# Pitch of a steered 5 MHz immersion array

## Problem

A model line array for weld inspection is submerged in a liquid above a welded plate. It has $N$ = 32 identical micromachined elements on a straight line with uniform pitch $d$. All elements are driven continuously at $f$ = 5 MHz with equal amplitude. The sound speed of the liquid is assumed to be $c$ = 1500 m/s.

The beam is to be steered in the liquid to any angle up to $\theta_m$ = 35° on either side of broadside.

Conventions and premises:

- The angle $\theta$ is measured from broadside, in a plane that contains the line of elements. Real directions have $-\pi/2\le\theta\le\pi/2$, so that $|\sin\theta|\le 1$.
- The field is taken in the liquid, in the far field of the array and before the sound meets the plate.
- The elements share one radiation pattern, so the far field is this pattern times an array factor. A grating-lobe maximum is a maximum of the array factor that equals the steered one in height but belongs to another phase order.

**(a)** Derive the condition on $d$ under which no grating-lobe maximum lies in a real direction for any steering angle in the range. [6 marks]

**(b)** Evaluate the bound on the pitch. [2 marks]

**(c)** Two layouts have pitches $d_1$ = 180 µm and $d_2$ = 220 µm. Decide which of them meets the condition. For the one that fails, find the direction of the grating lobe at full steering, and the steering range that is free of grating-lobe maxima. [5 marks]

**(d)** A stricter specification keeps the whole grating lobe, up to its nearest null, out of the real directions. Derive the bound on $d$ and test the layout that passed in (c). [4 marks]

**(e)** Find the condition on the pitch for steering to endfire, $\theta_m=\pi/2$, and show what happens when the pitch equals the bound. [3 marks]

## Solution

### (a) Condition on the pitch

Place element $n$ at $x_n=nd$, with $n=0,1,\dots,N-1$, and let the time dependence be $e^{-i\omega t}$. The wavelength is $\lambda=c/f$ and the wavenumber is $k=2\pi/\lambda$.

Towards the direction $\theta$, the path from element $n$ is shorter than that from element 0 by $nd\sin\theta$. This gives the phase factor $e^{-iknd\sin\theta}$. To steer to $\theta_s$, element $n$ is driven with the phase factor $e^{+iknd\sin\theta_s}$, which cancels the path difference at $\theta=\theta_s$. The array factor is therefore

$$A=\sum_{n=0}^{N-1}e^{-in\psi},\qquad \psi=kd\,(\sin\theta-\sin\theta_s).$$

The geometric sum gives

$$|A|=\left|\frac{\sin(N\psi/2)}{\sin(\psi/2)}\right|,$$

with the limiting value $N$ where the denominator vanishes.

Each term of the sum has modulus 1, so $|A|\le N$. Equality requires all terms to have the same phase, which means $\psi=2\pi q$ with integer $q$. Since $kd=2\pi d/\lambda$, the full-height maxima lie at

$$\sin\theta_q=\sin\theta_s+q\,\frac{\lambda}{d}.$$

Order $q=0$ is the steered beam, and the orders $q\ne0$ are grating lobes.

*Sufficiency.* For $|\theta_s|\le\theta_m$ and $q\ge1$,

$$\sin\theta_s+q\frac{\lambda}{d}\ \ge\ \frac{\lambda}{d}-\sin\theta_m .$$

If the right-hand side exceeds 1, no positive order has a real direction. By mirror symmetry no negative order has one either.

*Necessity.* Suppose instead that $\lambda/d\le1+\sin\theta_m$. At $\theta_s=\theta_m$, order $q=-1$ then requires $\sin\theta_{-1}=\sin\theta_m-\lambda/d$. This value is at least $-1$ and less than 1, so the direction is real.

The condition is thus both necessary and sufficient:

$$\boxed{d<\frac{\lambda}{1+\sin\theta_m}}$$

### (b) Value of the bound

The wavelength in the liquid is

$\lambda=c/f$ = (1500 m/s)/(5 MHz) = 300 µm.

With $\sin\theta_m$ = 0.5736, the bound is

$\lambda/(1+\sin\theta_m)$ = (300 µm)/1.574 = 190.6 µm.

**The pitch must be less than 190.6 µm.** This value rests on the assumed sound speed.

### (c) The two layouts

The pitch $d_1$ = 180 µm lies below the bound and meets the condition. The pitch $d_2$ = 220 µm lies above it and fails.

For $d_2$ the ratio is

$\lambda/d_2$ = (300 µm)/(220 µm) = 1.364.

At $\theta_s=\theta_m$, order $q=-1$ gives

$\sin\theta_{-1}=\sin\theta_m-\lambda/d_2$ = 0.5736 − 1.364 = −0.7901,

so that $\theta_{-1}$ = −52.2°.

Order $q=1$ would need a sine above 1, and order $q=-2$ a sine below $-1$. Higher orders lie still farther out. The array therefore has one grating lobe at full steering, on the opposite side of broadside from the steered beam.

To find the usable range of this layout, solve the condition of (a) for the steering angle:

$$\sin|\theta_s|<\frac{\lambda}{d_2}-1 .$$

The right-hand side is 0.3636. **The layout with pitch $d_2$ is free of grating-lobe maxima for steering angles of magnitude less than 21.3°.**

### (d) Keeping the whole grating lobe out

The numerator of $|A|$ vanishes at $\psi=2\pi p/N$ with integer $p$. These points are nulls unless $p$ is a multiple of $N$. The nulls next to a maximum of order $q$ are therefore at $\psi=2\pi q\pm2\pi/N$, which is a displacement of $\lambda/(Nd)$ in $\sin\theta$.

For $q=-1$, the null nearer to broadside lies farthest inward when $\theta_s=\theta_m$. It must not lie inside the real range:

$$\sin\theta_m-\frac{\lambda}{d}+\frac{\lambda}{Nd}\le-1 .$$

Solving for the pitch gives

$$\boxed{d\le\left(1-\frac1N\right)\frac{\lambda}{1+\sin\theta_m}}$$

Positive orders give the same bound by symmetry, and orders with $|q|\ge2$ lie farther out. Numerically,

$d\le$ (1 − 1/32) × 190.6 µm = 184.7 µm.

**The layout with $d_1$ = 180 µm also meets the stricter specification.** A pitch between the bounds of (b) and (d) keeps the grating-lobe maximum out of the real directions, but lets part of its flank in at full steering.

### (e) Steering to endfire

With $\sin\theta_m=1$, the condition of (a) becomes

$$d<\frac{\lambda}{2},$$

which here means a pitch less than 150 µm.

The inequality is strict. If $d=\lambda/2$ and the beam is steered to $\theta_s=\pi/2$, order $q=-1$ gives

$$\sin\theta_{-1}=1-2=-1 .$$

A second maximum of full height $N$ then lies at the opposite endfire direction, $\theta=-\pi/2$.

The plot below shows the pitch bounds of (a) and (d) against the largest steering angle $\theta_m$, for $N$ = 32 elements, $f$ = 5 MHz and $c$ = 1500 m/s. Both bounds fall as the steering range widens, and the bound of (a) reaches $\lambda/2$ at endfire. At the specified 35°, $d_1$ lies below both curves and $d_2$ above both; the line for $d_2$ crosses the bound of (a) at 21.3°, the limit found in (c).

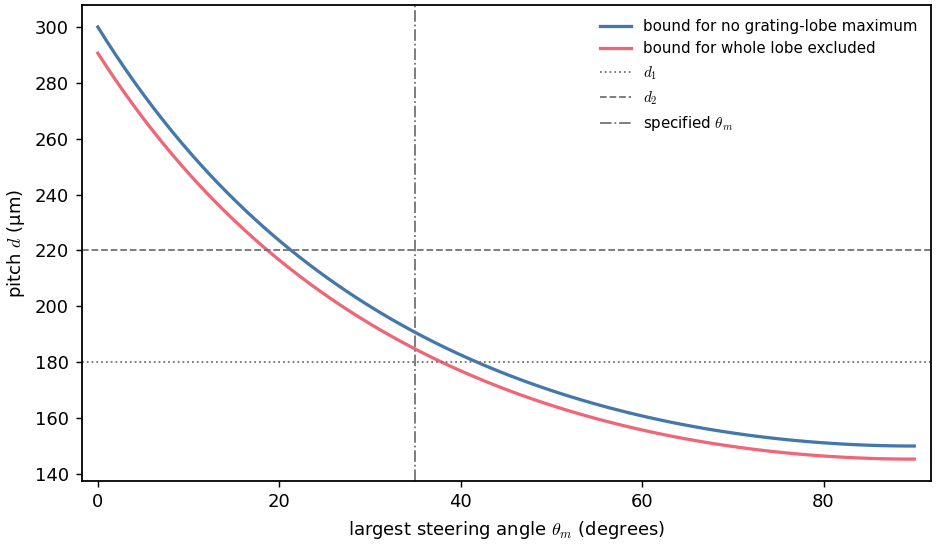

## Summary of results

| Requirement | Pitch |
|---|---|
| No grating-lobe maximum, steering up to 35° | less than 190.6 µm |
| Whole grating lobe excluded, steering up to 35° | at most 184.7 µm |
| No grating-lobe maximum, steering to endfire | less than 150 µm |